The statement. A symmetric magnetic bit holds unbiased data and is reset to one state with a final error probability ε, where 0 < ε ≤ 1/2. With k the Boltzmann constant and T the bath temperature, the average work is at least

W₀(ε) = kT[ln 2 + ε ln ε + (1 − ε) ln(1 − ε)].   (1)

A quasistatic cycle of hard-axis and easy-axis fields reaches this value, provided its last step leaves the populations of the two states frozen. The assumption to be located and then dropped is "symmetric".

On "bit". The dot is a classical single-domain magnet of volume V, saturation magnetisation M_s and moment μ = M_sV, pointing along the unit vector m. Its energy is

E(m) = −KV m_z² − μ(B_x m_x + B_z m_z).   (2)

The easy axis z is perpendicular to the film, x is a hard axis, and fields are given as flux densities. The effective anisotropy K > 0 includes the shape contribution, and K and M_s are constants. The hemisphere m_z > 0 is "up", the target of the reset; the hemisphere m_z < 0 is "down". The stability factor Δ = KV/kT and the anisotropy field B_K = 2(K/M_s) obey μB_K = 2ΔkT.

On "work". The field is the sum of an applied field B_a, which vanishes at the start and end of the cycle, and a constant stray field B_s along z. The Zeeman energy in the stray field counts as part of the energy of the bit. The average work done on the dot is W = −μ∫⟨m⟩·dB_a. Integration by parts gives W = μ∫B_a·d⟨m⟩ with no boundary term, so the two ways of writing magnetic work agree for this cycle.

On "at least". Assign to a probability density ρ(m) on the unit sphere the free energy

Φ = ∫ρE dΩ + kT∫ρ ln ρ dΩ.

This equals the equilibrium free energy plus kT times the relative entropy of ρ with respect to the Boltzmann distribution. Let a single bath give the moment Markov dynamics that leaves the Boltzmann distribution of the momentary field stationary. By the H theorem for such dynamics, the evolution of ρ at fixed field cannot raise Φ. A change of field at fixed ρ changes Φ by the work done. Adding the two contributions gives W ≥ Φ(end) − Φ(start).

On the passage from a sphere to two states. Let Z↑ and Z↓ be the integrals of exp(−E/kT) over the two hemispheres, with F↑ = −kT ln Z↑ and F↓ = −kT ln Z↓. Write ρ = (1 − p)ρ↑ + pρ↓, where p is the probability of down and each part is normalised on its own hemisphere. Substitution gives

Φ = (1 − p)F↑ + pF↓ − kT s(p) + kT[(1 − p)D↑ + pD↓],

s(p) = −p ln p − (1 − p) ln(1 − p).

Here D↑ and D↓ are the non-negative relative entropies of ρ↑ and ρ↓ with respect to the Boltzmann distribution restricted to each hemisphere. Take each hemisphere to be in internal equilibrium at the start, so that both vanish there. Omitting them at the end preserves the inequality. The field returns to its initial value, and so do F↑ and F↓. A process that takes p from p₀ to ε therefore needs

W ≥ kT[s(p₀) − s(ε) − (p₀ − ε)δ],   (3)

δ = (F↓ − F↑)/kT = ln(Z↑/Z↓),

with δ evaluated at zero applied field.

On "unbiased" and "symmetric". These are separate premises. "Unbiased" describes the data: p₀ = 1/2, so s(p₀) = ln 2. "Symmetric" describes the energy: E is unchanged under m_z → −m_z, so Z↑ = Z↓ and δ = 0. Symmetry enters at this point, by removing the last term of (3), and the two premises together turn (3) into (1). A constant field along x preserves the reflection and leaves δ = 0. A stray field along z breaks it.

On "reached". Set B_s = 0 and define b = μB_z/kT. Write Z↑(b) and Z↓(b) for the hemisphere integrals at B_x = 0, and Z₀ for their common value at b = 0. The cycle has four steps.

Step 1. Raise B_x above B_K at B_z = 0. With θ measured from the z axis, the minima of (2) lie at sin θ = B_x/B_K and merge at B_x = B_K. The initial state, with equal populations in equal wells, is already the full Boltzmann distribution.

Step 2. Raise B_z until the equilibrium probability of down is ε. One such field exists at each B_x, because ln(Z↑/Z↓) grows without bound, with the positive slope ⟨m_z⟩↑ − ⟨m_z⟩↓ with respect to b.

Step 3. Lower B_x to zero while adjusting B_z to hold that probability at ε. This ends at the value b_ε for which Z↑(b_ε)/Z↓(b_ε) = (1 − ε)/ε.

Step 4. Remove B_z slowly compared with relaxation inside a well, but fast compared with exchange between the wells. Such a step will be called frozen, and this separation of time scales is a premise.

Steps 1 to 3 are taken in full equilibrium, so their work is the change of −kT ln(Z↑ + Z↓). Since Z↑ + Z↓ = Z↑/(1 − ε) at their end,

W₁₂₃ = kT[ln 2 + ln(1 − ε) − ln(Z↑(b_ε)/Z₀)].

In step 4 each well contributes its own change of free energy, weighted by its fixed population:

W₄ = kT[(1 − ε) ln(Z↑(b_ε)/Z₀) + ε ln(Z↓(b_ε)/Z₀)]
= kT[ln(Z↑(b_ε)/Z₀) + ε ln(ε/(1 − ε))].

The partition functions cancel in the sum, which is W₀(ε).

On dropping "symmetric". Keep the data unbiased and admit a stray field with |B_s| < B_K, counted positive when it favours up. Put b_s = μB_s/kT. Equation (3) with p₀ = 1/2 gives the bound

W_min = W₀(ε) − (1/2 − ε)kTδ.   (4)

With u = m_z, the integrals that determine δ are

Z↑(b) = 2π∫₀¹ exp(Δu² + bu) du,   Z↓(b) = Z↑(−b).

The logarithm of Z↑(b)/Z₀ generates the cumulants κₙ of u in the up well at zero field:

ln(Z↑(b)/Z₀) = κ₁b + κ₂b²/2 + κ₃b³/6 + …,

where κ₁ = ⟨u⟩ and κ₃ = ⟨(u − κ₁)³⟩. The even orders cancel between the wells, leaving

δ = 2κ₁b_s + κ₃b_s³/3 + ….   (5)

Insertion in (4) gives the first correction:

W_min = W₀(ε) − (1 − 2ε)κ₁μB_s + O(B_s³).   (6)

The reset moves a net probability 1/2 − ε from down to up, and each unit of it lowers the free energy by 2κ₁μB_s to first order. There is no term of second order.

On the coefficient κ₁. The numerator of ⟨u⟩ is elementary:

κ₁ = (exp Δ − 1)/(2ΔJ),   J = ∫₀¹ exp(Δu²) du.

For large Δ, substitute v = 1 − u² and expand 1/√(1 − v) = 1 + v/2 + 3v²/8 + … under the integral. Term by term,

J = (exp Δ)/(2Δ) × [1 + 1/(2Δ) + 3/(4Δ²) + …],

κ₁ = 1 − 1/(2Δ) − 1/(2Δ²) + O(Δ⁻³).

The term −1/(2Δ) comes from the widths of the wells. The exponent Δu² + bu falls away from the up pole with slope 2Δ + b and from the down pole with slope 2Δ − b. Keeping these linear parts gives Z↑/Z↓ ≈ exp(2b) × (2Δ − b)/(2Δ + b), whose logarithm is 2b − b/Δ to first order in b. The favoured well is deeper but narrower, and its lower entropy offsets part of its advantage in energy.

On whether the corrected bound is reached. Enclose the four-step cycle between two frozen steps. The first brings in an applied field −B_s along z, which cancels the stray field while the populations are 1/2 and 1/2. Its work is

(kT/2)[ln(Z↑(b_s)/Z₀) + ln(Z↓(b_s)/Z₀)].

The bit is now symmetric and is reset at the cost W₀(ε). The last step removes the cancelling field while the populations are 1 − ε and ε, with work

−kT[(1 − ε) ln(Z↑(b_s)/Z₀) + ε ln(Z↓(b_s)/Z₀)].

The two added works sum to −(1/2 − ε)kTδ, so this cycle reaches (4).

On zero error. As ε → 0, s(ε) → 0, and (6) becomes

W_min = kT ln 2 − κ₁μB_s + O(B_s³).   (7)

Using μB_K = 2ΔkT, the correction as a fraction of the symmetric value is

κ₁μB_s/(kT ln 2) = (2κ₁Δ/ln 2)(B_s/B_K).   (8)

For comparison, the maximum of (2) at B_x = 0 lies at u = −B_s/B_K, and the barriers seen from the up and down wells are KV(1 ± B_s/B_K)². Their relative change is governed by B_s/B_K, whereas the relative change of the reset work carries the further factor 2κ₁Δ/ln 2. The condition for using (1) at zero error is thus |μB_s| ≪ kT, which for Δ ≫ 1 is stricter than |B_s| ≪ B_K.

On the size in a perpendicular dot. Take a model dot of the Co/Pt kind at 300 K. Its assumed parameters are a diameter of 30 nm, a thickness of 2 nm, M_s = 1.0 × 10⁶ A/m and K = 2.0 × 10⁵ J/m³, and the assumed stray field is B_s = 1 mT. All the numbers that follow belong to this model.

The parameters give μ = 1.41 × 10⁻¹⁸ J/T, Δ = 68.3, B_K = 400 mT, κ₁ = 0.9926 and b_s = 0.341. The symmetric cost at zero error is kT ln 2 = 17.9 meV, and the first correction in (7) is −8.76 meV. The reset to up therefore needs 9.16 meV, or 0.354 kT.

The stray field is 0.25 % of B_K and raises the barrier of the up well by 0.50 %. The factor in (8) is 196, so the same field lowers the minimum work by 48.9 %. The next term of (7), −kTκ₃b_s³/6 by (5), amounts to 5.7 × 10⁻⁹ kT. For a weaker assumed field of 0.1 mT the reduction is 4.89 %.

On approaching the limit. A finite field leaves ε > 0, so the limit of zero error is taken in the bound. Step 4 presupposes two wells, which requires b_ε < 2Δ. The linear term of (5), applied at b_ε, gives b_ε ≈ ln[(1 − ε)/ε]/(2κ₁). For ε = 1 × 10⁻⁹ this is b_ε = 10.4, against 2Δ = 137, and corresponds to an easy-axis field of 30.6 mT. At this error the bound (4) lies 2.1 × 10⁻⁸ kT below its limit for zero error.

On the sign. The first-order bound (7) passes through zero at B_s = kT ln 2/(κ₁μ), which is 2.05 mT for the model dot. At an assumed 3 mT it is −0.323 kT, and the optimal reset delivers work. Interchanging p₀ and ε reverses the sign of the right side of (3), so restoring the unbiased data costs at least the work delivered, and the closed sequence yields none.

Choosing down as the target reverses the sign of δ in (4). At B_s = 1 mT and zero error, that reset needs 26.7 meV. The mean of the bounds for the two targets is W₀(ε) for any δ.

On letting the data relax first. If the wells exchange population in the stray field before the cycle starts, no work is done, but p₀ moves from 1/2 to 1/(1 + exp δ). Equation (3) at zero error then gives

W ≥ kT ln(1 + exp(−δ)) = kT[ln 2 − δ/2 + ln cosh(δ/2)].

The last term is the free energy lost in the relaxation. Its expansion begins with kTδ²/8, so the first-order correction is the same as in (7). For the model dot at 1 mT the loss is 0.0563 kT, and the cycle that cancels the stray field in a frozen step avoids it.

The plot below shows the minimum work at zero error against the stray field for the model dot at 300 K. For unbiased data the bounds for the two targets leave kT ln 2 with opposite slopes, and the bound for up passes through zero at 2.05 mT. If the data relax first, the bound for up starts with the same slope but stays positive, and its height above the line for unbiased data is the free energy lost in the relaxation.

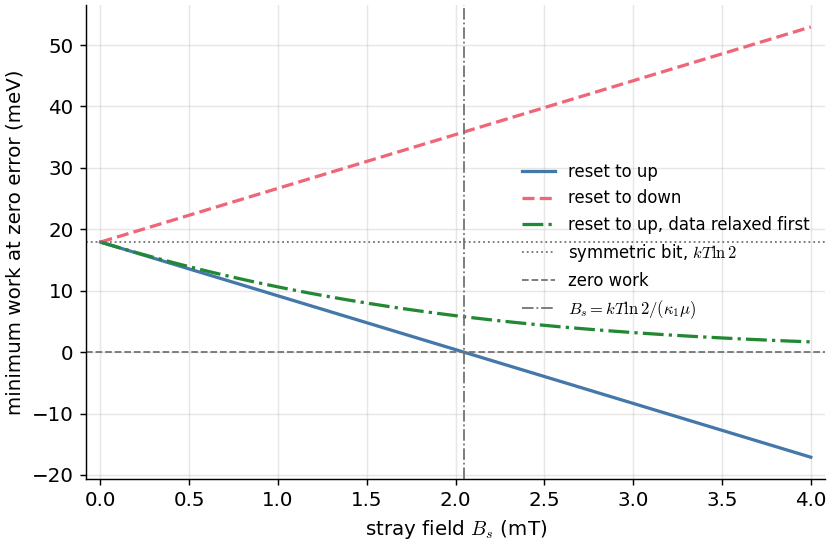

